Landing a switch at zero speed: the coasting pulse in a one-mode model

An electrostatic switch can be brought to its stop at zero speed by pulling on it for part of the way and letting it coast against its spring for the rest. The smallest model that shows this has one coordinate, and its switch-off point, pulse length and closing time all follow in closed form. At each line marked "Predict", stop and work out an answer before reading on.

1. The model

The moving electrode is the central part of an aluminium membrane, treated as a rigid plate of area A and mass m. It hangs on massless linear springs of total stiffness k. Its travel x is measured from the rest position toward the fixed electrode. That electrode is covered by a dielectric layer of thickness d and relative permittivity ε_r, which serves as the stop. The plate touches the stop at x = x_c. The permittivity of the gap is ε, and SI units are used throughout.

The premises are these.

• The plate stays parallel to the fixed electrode. The field is normal to the electrodes, with no fringing, and the dielectric is linear and holds no trapped charge.

• Before contact, the plate feels the spring force and the electrostatic force and no others. In particular there is no damping. At contact, the stop can push on the plate but exerts no adhesion.

• The plate is at rest at x = 0 until the time t = 0. An ideal source then holds the voltage at V until a time t₁, and at zero afterward. "Removing the voltage" thus means discharging the capacitor, which is taken to be instantaneous.

The gap, of width x_c − x, and the dielectric act as two capacitors in series. Their reciprocal capacitances (x_c − x)/(εA) and d/(ε_r ε₀A) add, where ε₀ is the vacuum permittivity. Hence

C(x) = εA/(g − x), with g = x_c + εd/(ε_r ε₀).   (1)

The length g is the electrical gap at rest. It exceeds x_c, so the capacitance and the force stay finite at contact.

2. The equation of motion

Predict. At fixed voltage the field energy CV²/2 grows as the plate approaches the stop. Where does the energy that accelerates the plate come from?

It comes from the source. When the capacitance grows by dC, the source delivers the charge V dC and does the work V² dC. The field keeps V² dC/2, and the other half is mechanical work on the plate. The force is therefore (V²/2) dC/dx, and Newton's second law reads

m d²x/dt² + kx = εAV²/[2(g − x)²].   (2)

Introduce the natural angular frequency ω = √(k/m) and the scaled quantities

u = x/g,   τ = ωt,   λ = εAV²/(kg³).

A prime denotes d/dτ, and a subscript carries over from x or t to u or τ, so that u_c = x_c/g. Dividing (2) by kg gives

u″ + u = λ/[2(1 − u)²].   (3)

After the voltage is removed, the right side is zero. The problem now has two parameters: the strength of the pulse, λ, and the position of the stop, u_c, which lies between 0 and 1.

3. Speed as a function of position

Multiply (3) by 2u′ and integrate from the start, where u = u′ = 0. The right side gives λ[1/(1 − u) − 1], so that during the pulse

u′² = λu/(1 − u) − u².   (4)

In units of kg²/2, the left side is the kinetic energy, the first term on the right is the work done by the field, and the last term is the energy stored in the spring.

Predict. The voltage is removed at some position u_r. Which of position, speed and acceleration jump at that moment, and how far does the plate go if nothing is in its way?

The force jumps by a finite amount, so the acceleration jumps while position and speed are continuous. From then on the plate is a free harmonic oscillator, which conserves u′² + u². The value of that sum is fixed by (4) at the moment of release:

u′² + u² = λu_r/(1 − u_r).   (5)

In the plane of u and u′, the coasting plate moves on a circle about the origin. Its farthest travel is the radius of that circle, the square root of the right side of (5).

4. The switch-off point

Predict. Which circle touches the stop without crossing it? Will the mass appear in the answer?

The radius must equal u_c. Call the release position that achieves this u₁. Then (5) requires λu₁/(1 − u₁) = u_c², or u₁/(1 − u₁) = u_c²/λ. Name the right side R, solve for u₁ and restore the units:

x₁ = gR/(1 + R), with R = k g x_c²/(εAV²).   (6)

This is the coasting rule. With the voltage removed at x₁, equation (5) becomes u′² = u_c² − u², and the speed vanishes at the stop.

The mass does not appear, because (6) equates two energies that do not contain it: the work of the field up to x₁ and the spring energy at x_c. Doubling V divides R by four and moves x₁ toward the start. A stronger pulse does the required work over a shorter distance.

5. Is the pulse strong enough?

Formula (6) returns a position between 0 and g for any nonzero V. To describe a motion, that position has to pass two tests.

The first test is that the switch-off comes no later than contact, x₁ ≤ x_c. Since u/(1 − u) increases with u, this means R ≤ u_c/(1 − u_c), or

λ ≥ u_c(1 − u_c).   (7)

The second test is that the plate gets to x₁ at all.

Predict. Does (7) guarantee that it does?

To decide, factor (4):

u′² = u[λ − u(1 − u)]/(1 − u).   (8)

The plate advances as long as the square bracket is positive. The product u(1 − u) has its largest value, 1/4, at u = 1/2, which leaves three cases.

For λ > 1/4 the bracket is positive at every position, and the plate keeps advancing.

For λ < 1/4 the bracket has a simple zero at

u_t = [1 − √(1 − 4λ)]/2,   (9)

which lies below 1/2. The plate turns back there unless it has met the stop first.

For λ = 1/4 the bracket is (1/2 − u)². Section 7 shows that the plate then needs an infinite time to reach u = 1/2.

The voltage at which λ = 1/4 is called the dynamic pull-in voltage:

V_d = √[kg³/(4εA)].   (10)

Now suppose that the stop lies at u_c < 1/2. The product u(1 − u) increases all the way to the stop, so (7) keeps the bracket positive at every u below u_c. The plate reaches u₁, and (7) is sufficient. With equality in (7), the points u₁, u_t and u_c coincide, and the coasting stage has zero length.

Suppose instead that u_c ≥ 1/2. If λ ≤ 1/4, then R = u_c²/λ ≥ 1 and u₁ ≥ 1/2, a position that the plate does not reach. If λ > 1/4, the plate reaches u₁, and (7) holds as well. The conditions for a landing at zero speed are therefore

V ≥ 2V_d √[u_c(1 − u_c)] for x_c < g/2,
V > V_d for x_c ≥ g/2.   (11)

So the answer to the question is no. For a stop beyond g/2, a pulse can satisfy (7) and still leave the plate swinging back before it gets to x₁.

6. The pulse length and the closing time

To turn the position x₁ into a time t₁, integrate dτ = du/u′. Define

κ = V_d/V = 1/(2√λ), so that √R = 2κu_c,

and substitute u = sin²(φ/2), with φ between 0 and π. Then u/(1 − u) = tan²(φ/2) and 4u(1 − u) = sin²φ, and (8) becomes

u′ = tan(φ/2) √(1 − κ² sin²φ)/(2κ).

Use du = (1/2) sin φ dφ and sin φ/tan(φ/2) = 1 + cos φ to get

dτ = κ(1 + cos φ) dφ/√(1 − κ² sin²φ).   (12)

The switch-off occurs where tan²(φ/2) = R, that is, at φ₁ = 2 arctan √R.

Predict. The factor 1 + cos φ splits the integral into two. One of the parts is elementary. Which one, and what does it give?

The part with cos φ is the derivative of arcsin(κ sin φ). The other part is κ times the incomplete elliptic integral of the first kind, defined here with modulus κ by

F(φ, κ) = ∫ dψ/√(1 − κ² sin²ψ), taken from ψ = 0 to ψ = φ.

The conditions (11) keep the square root real over the range that is needed. The argument of the arcsine simplifies at the switch-off: from sin φ₁ = 2√R/(1 + R) and κ = √R/(2u_c) it follows that κ sin φ₁ = u₁/u_c. The pulse length is thus given by

ωt₁ = κF(φ₁, κ) + arcsin(x₁/x_c).   (13)

The coasting stage is a harmonic motion that ends at its turning point at the contact time t_c. Hence x = x_c cos[ω(t_c − t)], and

ω(t_c − t₁) = arccos(x₁/x_c).   (14)

Predict. Add (13) and (14). Can a large enough voltage make the closing time as short as you like?

The arcsine and arccosine of the same argument add to π/2, which leaves

ωt_c = π/2 + κF(φ₁, κ).   (15)

The second term is positive, so the closing time exceeds a quarter of the natural period, π/(2ω). As V grows without bound, κ and φ₁ tend to zero and t_c tends to that quarter period. In this limit the pulse is a kick at x = 0, and the whole journey is a free swing from the rest position to the turning point.

7. A case to solve by hand

Take V = V_d, so that κ = 1, and a stop at u_c < 1/2, as (11) then demands. The integrand of F becomes 1/cos ψ, and

F(φ, 1) = ln{[1 + tan(φ/2)]/[1 − tan(φ/2)]}.

This diverges as φ approaches π/2, which corresponds to u = 1/2. That proves the statement in section 5 about the infinite time. At the switch-off, tan(φ₁/2) = √R = 2u_c, so (15) becomes

ωt_c = π/2 + ln[(1 + 2u_c)/(1 − 2u_c)].   (16)

Predict. Put the stop at one third of the electrical gap. Find R, x₁ and the two times.

With λ = 1/4 and u_c = 1/3, the ratio R = u_c²/λ is 4/9. Then x₁ = 4g/13, which is 12/13 of the way to the stop. As a check, the right side of (5) is (1/4)(4/9) = 1/9, the square of u_c. The times are

ωt₁ = ln 5 + arcsin(12/13) = 2.79,
ωt_c = ln 5 + π/2 = 3.18.

8. An aluminium membrane with numbers

Let the springs be four straight aluminium tethers of length L, width w and thickness h. Assume that each is a single crystal with a cube axis along its length, and that it bends as an Euler–Bernoulli beam without axial force. Each is clamped at its anchor and keeps zero slope at the plate.

The tethers need Young's modulus E along the cube axis. In terms of the cubic elastic constants c₁₁ and c₁₂, zero lateral stress requires each lateral strain to be −c₁₂/(c₁₁ + c₁₂) times the axial strain. The axial stress divided by the axial strain is then

E = c₁₁ − 2c₁₂²/(c₁₁ + c₁₂).

The compiled room-temperature values for aluminium, listed by Blaschke, are c₁₁ = 106.75 GPa and c₁₂ = 60.41 GPa. They give E = 63.1 GPa.

At the fraction s of its length, a tether is deflected by x(3s² − 2s³), the cubic that meets the end conditions. Its bending energy is 6EIx²/L³, with the second moment of area I = wh³/12. Equating the energy of four tethers to kx²/2 gives

k = 4Ewh³/L³.

The remaining quantities are assumed parameters of the model, and the results below belong to that model. The tethers have L = 150 µm, w = 5 µm and h = 2 µm. The plate is a square of side 100 µm with a mass of 5 × 10⁻¹¹ kg. The travel to the stop is x_c = 1.8 µm, the dielectric has d = 0.8 µm and ε_r = 4, and the gap is a vacuum, so that ε = ε₀.

These values give k = 2.99 N/m, g = 2 µm and u_c = 0.900. The natural frequency ω/(2π) is 38.9 kHz, and the quarter period is 6.42 µs. The stop lies beyond g/2, so by (11) the voltage must exceed V_d = 8.22 V.

Predict. For a pulse of V = 12 V, use √R = 2u_c V_d/V to find the switch-off point.

Here κ = 0.685 and λ = 0.533. Then R = 1.52 and x₁ = 1.21 µm. The plate passes that point at the speed ω√(x_c² − x₁²) = 0.327 m/s.

For the timing, φ₁ = 1.78 rad and F(φ₁, κ) = 2.11. By (13) the pulse lasts 8.92 µs, and by (14) the plate coasts for 3.42 µs. It arrives at rest at t_c = 12.3 µs.

The same formulas give the following values for four voltages above V_d.

V (V) | R | x₁ (µm) | t₁ (µs) | t_c (µs)
9 | 2.70 | 1.46 | 16.4 | 19.0
12 | 1.52 | 1.21 | 8.92 | 12.3
18 | 0.676 | 0.806 | 4.60 | 9.12
36 | 0.169 | 0.289 | 1.39 | 7.15

Down the table the pulse gets shorter, while the closing time falls toward the quarter period and stays above it.

The voltage V runs in the figure from just above V_d = 8.22 V to 36 V, and the curves are the times (13), (14) and (15) for the same membrane with its stop at x_c = 1.8 µm. Near V_d the pulse length and the closing time rise steeply, because the plate creeps past x = g/2. At high voltage the pulse is short and coasting takes up most of the journey, so the closing time from above and the coasting time from below both approach the quarter period of 6.42 µs.

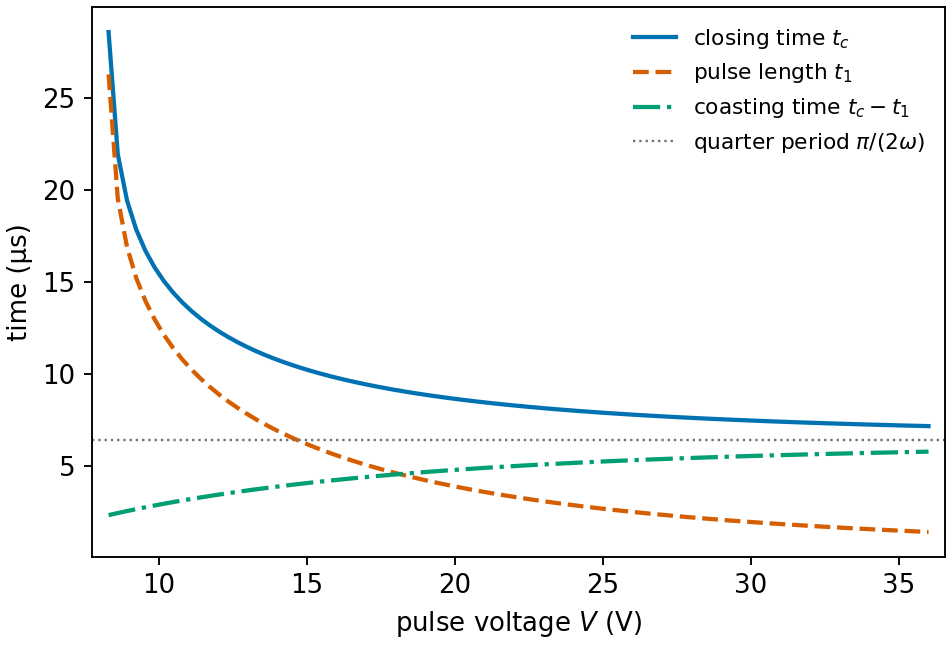

Predict. At V = 7 V, formula (6) gives x₁ = 1.63 µm, which is less than x_c. Does the switch close?

It does not. The pulse passes the first test of section 5, but its voltage is below V_d. By (9) the plate turns back at x = 0.476 µm and does not reach the switch-off point.

9. Missing the switch-off point

Return to V = 12 V and let the release position u_r differ from u₁.

Predict. If the voltage is removed slightly late, does the impact speed grow in proportion to the overshoot u_r − u₁?

Evaluate (5) at the stop and use u_c² = λu₁/(1 − u₁). For u_r between u₁ and u_c, the impact speed v is

v = ωg √{λ(u_r − u₁)/[(1 − u_r)(1 − u₁)]}.   (17)

For a small overshoot it is the kinetic energy that grows linearly, so the speed grows as the square root. Releasing 10 nm too late gives v = 0.0640 m/s. Leaving the voltage on all the way, u_r = u_c, gives v = 0.977 m/s. Releasing 10 nm too early makes the radius of the circle (5) too small, and the plate turns back 18.7 nm short of the stop.

Predict. Suppose that the source is disconnected at x₁, in place of being set to zero. Does the plate still land at zero speed?

It does not, because the charge Q = C(x₁)V stays on the electrodes. The field energy is then Q²(g − x)/(2εA), which gives the constant attraction Q²/(2εA). The plate already has the energy needed to reach the stop, so the further work of this force is left over as kinetic energy:

mv²/2 = Q²(x_c − x₁)/(2εA).

In the example, v = 0.490 m/s.

Predict. After a correct landing, what keeps the plate on the stop?

With zero voltage nothing in the model does, since the stop exerts no adhesion and the spring pulls the plate back with the force kx_c. A holding voltage V_h applied at t_c keeps it there if the electrostatic force in (2) at least balances the spring force:

V_h ≥ (g − x_c)√[2kx_c/(εA)].   (18)

The right side is 2.21 V for the model membrane.

10. Comparison with the general statement

Keep one coordinate, no damping and the same ideal source, but allow any capacitance C(x) with positive slope. Allow also any elastic energy U(x) that vanishes with its slope at x = 0 and has a positive slope from there to x_c.

Predict. Which step of the derivation survives without the forms εA/(g − x) and kx²/2?

The energy balance survives. By section 2, the work of the field up to the position x is V²[C(x) − C(0)]/2. During the pulse, the kinetic energy is this work minus U(x). After release at x₁ no more work is supplied, so the speed vanishes at x_c if

V²[C(x₁) − C(0)]/2 = U(x_c).   (19)

The motion takes place provided that x₁ ≤ x_c and the work of the field exceeds U(x) for 0 < x ≤ x₁. These requirements correspond to the two tests of section 5. Dividing (19) by the initial field energy C(0)V²/2 gives

C(x₁)/C(0) = 1 + R, with R = U(x_c)/[C(0)V²/2].   (20)

So R is the elastic energy at contact divided by the field energy at the start, and the pulse must end when the capacitance has grown by the factor 1 + R.

For parallel plates, C(x₁)/C(0) = g/(g − x₁), and (20) gives x₁ = gR/(1 + R) for any such spring. For a linear spring, U(x_c) = kx_c²/2 and C(0) = εA/g turn the R of (20) into the R of (6). In the numerical example U(x_c) = 4.85 pJ and C(0)V²/2 = 3.19 pJ. Their ratio is 1.52, the value of R found in section 8.

Predict. Let the membrane stiffen as it deflects, with U = kx²/2 + k₃x⁴/4 and an assumed k₃x_c²/k = 0.5. At the same voltage, does the switch-off come earlier or later in the travel?

It comes later. The energy at contact, and with it R, is multiplied by 1 + k₃x_c²/(2k) = 1.25. This gives R = 1.90 and moves x₁ from 1.21 µm to 1.31 µm, still short of the stop. Up to the stop, U(x) is at most 1.25 times kx²/2. The argument of (8) then shows that the plate keeps advancing if λ exceeds one quarter of that factor, and λ = 0.533 does.

The times (13) and (15) rest on both the linear spring and the parallel-plate capacitance. The rule x₁ = gR/(1 + R), with R taken from (20), rests on the parallel-plate capacitance and holds for the stiffening spring too. The balance (19) needs neither form: an undamped switch with one coordinate lands at zero speed when the work done during the pulse equals the elastic energy at contact.